Problem

Model lithium in one dimension by a single electron (Li²⁺) in the potential V(X) = −Z/√(X² + b²), with Z = 3 and the assumed softening length b = √2/Z = 0.471 a_B. Formulas are in atomic units (length a_B, energy E_h). A field F cos ωt has ħω = 4 E_h and quiver amplitude α = F/ω² = 10 a_B. Use nonrelativistic dynamics and the dipole approximation.

(a) Find the field and intensity, and transform to the oscillating frame.
(b) Find the cycle-averaged potential.
(c) Find the ground level at high frequency and show that its density has two lobes.
(d) Using plane-wave final states, compare the envelopes of the one-photon width at α = 5 a_B and 10 a_B, at fixed ω.

Solution

(a) The amplitude is F = αω² = 8.23 × 10¹³ V/m, and the intensity, in SI units, is ε₀cF²/2 = 8.98 × 10²⁰ W/cm². The Hamiltonian is −½∂²/∂X² + V(X) + XF cos ωt. Put ξ = α cos ωt, v = dξ/dt, x = X − ξ and

Ψ = exp(ivX − ½i∫v² dt) χ(x, t).

Since dv/dt = −F cos ωt, the field term cancels:

i∂χ/∂t = −½∂²χ/∂x² + V(x + α cos ωt)χ.

(b) The moving potential equals V₀ + 2Σ Vₙ cos nωt, summed over n ≥ 1, where

Vₙ(x) = (1/π)∫₀^π V(x + α cos θ) cos nθ dθ.

We take the high-frequency limit, ω ≫ |E₀|, with E₀ the ground level of V₀, and treat the harmonics as perturbations. The levels then depend on the field through α alone.

With r± = √((x ± α)² + b²) and τ = tan(θ/2),

V₀ = −(2Z/π)∫₀^∞ dτ/√(r₊² + 2(x² − α² + b²)τ² + r₋²τ⁴).

Substituting τ = √(r₊/r₋) tan(φ/2) gives the Kramers–Henneberger potential

V₀ = −2Z K(m)/(π√(r₊r₋)), m = ½[1 − (x² − α² + b²)/(r₊r₋)],

where K(m) = ∫₀^(π/2) dφ/√(1 − m sin²φ). It has a central barrier, V₀(0) = −0.848 E_h, between minima of −1.26 E_h at x = ±9.57 a_B.

(c) Without the field, substitution shows that the nodeless function (1 + Zr)exp(−Zr), r = √(x² + b²), has energy −Z²/2 = −4.50 E_h.

With the field, solve −½ψ″ + V₀ψ = E₀ψ by three-point differences of step 0.2 a_B, with ψ = 0 at x = ±16 a_B and ∫ψ² dx = 1. Diagonalisation gives

E₀ = −1.01 E_h = −27.6 eV,

so that ω/|E₀| = 3.9.

The ground state is even and positive, and ψ″ = 2(V₀ − E₀)ψ. As E₀ < V₀(0), the centre is a minimum of ψ. Maxima require V₀ ≤ E₀, which holds for 7.13 a_B ≤ |x| ≤ 10.2 a_B. There ψ is concave, so it has one lobe on each side: the dichotomy. The densities are ψ(0)² = 2.0 × 10⁻⁴ a_B⁻¹ and ψ(α)² = 0.083 a_B⁻¹.

The cycle-averaged potential V₀(x) is plotted with its ground level E₀ for α = 10 a_B and, for comparison, α = 5 a_B, both with Z = 3 and b = 0.471 a_B. In each case E₀ lies below the central barrier, so V₀ ≤ E₀ holds only in two separate wells near x = ±α, where the lobes of the density peak. At the larger amplitude the wells are farther apart and shallower, and the electron is less tightly bound.

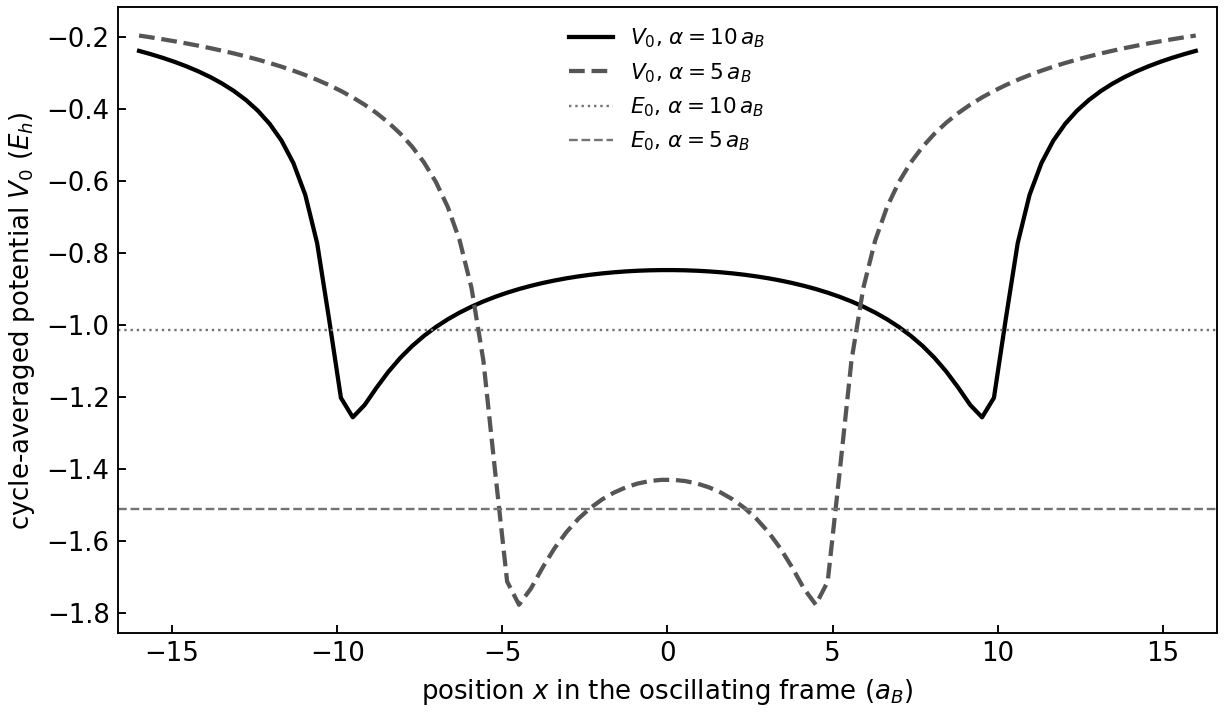

(d) Take plane waves exp(±ikx), k = √(2(E₀ + ω)), as final states, each direction having state density 1/(2πk). The golden rule gives

Γ₁ = 2|M|²/k, M = ∫exp(−ikx)V₁ψ dx.

Assume that ψ varies slowly over b and 1/k, and that kα ≫ 1. Shifting to u = x + α cos θ and using ∫exp(−iku)V(u) du = −2ZK₀(kb), with K₀ the modified Bessel function,

M = −(2Z/π)K₀(kb)∫₀^π cos θ exp(ikα cos θ) ψ(α cos θ) dθ.

The stationary points θ = 0 and π give

M = −2iZK₀(kb)ψ(α)√(2/(πkα)) sin(kα − π/4).

Hence

Γ₁ = G sin²(kα − π/4), G = 16Z²K₀(kb)²ψ(α)²/(πk²α).

For α = 5 a_B the same grid gives E₀ = −1.51 E_h, k = 2.23 a_B⁻¹ and ψ(α)² = 0.061 a_B⁻¹, so G = 0.017 E_h = 0.47 eV.

For α = 10 a_B, k = 2.44 a_B⁻¹ and G = 0.0074 E_h = 0.20 eV.

In this plane-wave estimate, quadrupling the intensity lowers the envelope G by a factor of 2.4: adiabatic stabilisation.